Question: How much linear current do I gain if strain doubles the hole mobility in a SiGe fin?

I have a model p-channel fin transistor with a Si0.5Ge0.5 channel. Without strain it carries I₀ = 5 µA at a drain bias V = 50 mV (magnitudes throughout). The source and drain series resistance Rsd is 40 % of the total resistance in that unstrained state. Strain multiplies the channel mobility by g = 2. Assume that bias, channel length, hole density and Rsd stay the same, that the hole density is uniform along the channel, and that all resistances are ohmic. What is the new current, what is the sensitivity to a small mobility gain, and what is the ceiling if g could grow without limit?

Answer: The current rises by a factor of 1.43, not 2, because strain lowers the channel part of the resistance and leaves the rest alone.

1. Channel resistance

Let p be the number of holes per unit length, μ the unstrained mobility, q the elementary charge and L the channel length. The current is I = q p μ |dφ/dx|, with φ the potential along the channel. Integrating over L gives the channel voltage I L/(q p μ), so

Rch = L/(q p μ).

Replacing μ by gμ at fixed L and p turns Rch into Rch/g.

2. Current ratio

The channel and Rsd are in series, so

I₀ = V/(Rch + Rsd)
I = V/(Rch/g + Rsd)

I/I₀ = (Rch + Rsd)/(Rch/g + Rsd).

3. Numbers

Total, unstrained: V/I₀ = 50 mV / 5 µA = 10 kΩ
Series part: Rsd = 4 kΩ
Channel part: Rch = 6 kΩ
Channel part, strained: Rch/g = 3 kΩ
Total, strained: 7 kΩ

I = 50 mV / 7 kΩ = 7.14 µA
I/I₀ = 1.43

Doubling the mobility therefore raises the current by 42.9 %.

4. Small-gain sensitivity

Differentiate the logarithm of the ratio:

d ln I/d ln g = (Rch/g)/(Rch/g + Rsd).

This is the channel's share of the total resistance at that g. At g = 1 it is

Rch/(Rch + Rsd) = 6 kΩ / 10 kΩ = 0.600,

so a 1 % mobility gain gives, to first order, 0.600 % more current. At g = 2 the share has dropped to 0.429, and the next 1 % of mobility buys correspondingly less. Extending the initial slope in a straight line to g = 2 would predict a ratio of 1.60, which is too high.

5. Ceiling

As g → ∞, Rch/g → 0 and Rsd alone limits the current:

I/I₀ → 1 + Rch/Rsd = 2.50
I → V/Rsd = 50 mV / 4 kΩ = 12.5 µA.

The ratio increases steadily with g, so every finite mobility gain stays below this ceiling. Raising the ceiling itself at fixed Rch requires a smaller Rsd.

How much of a growing mobility gain reaches the current? The plot shows I/I₀ against g for fixed Rch = 6 kΩ and Rsd = 4 kΩ, with the straight line of the initial slope and the ceiling for comparison. The current ratio already lies visibly below the straight line at g = 2, and it flattens further as g increases, staying below the ceiling.

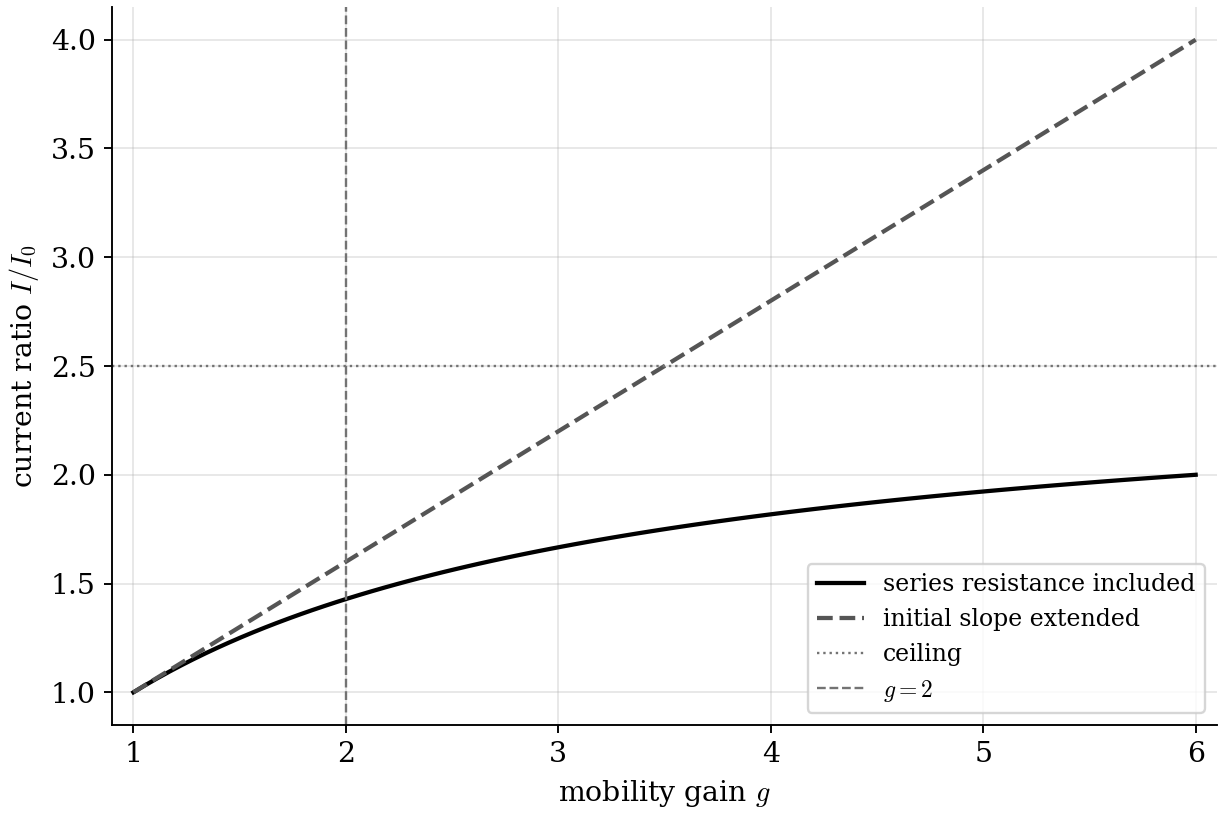

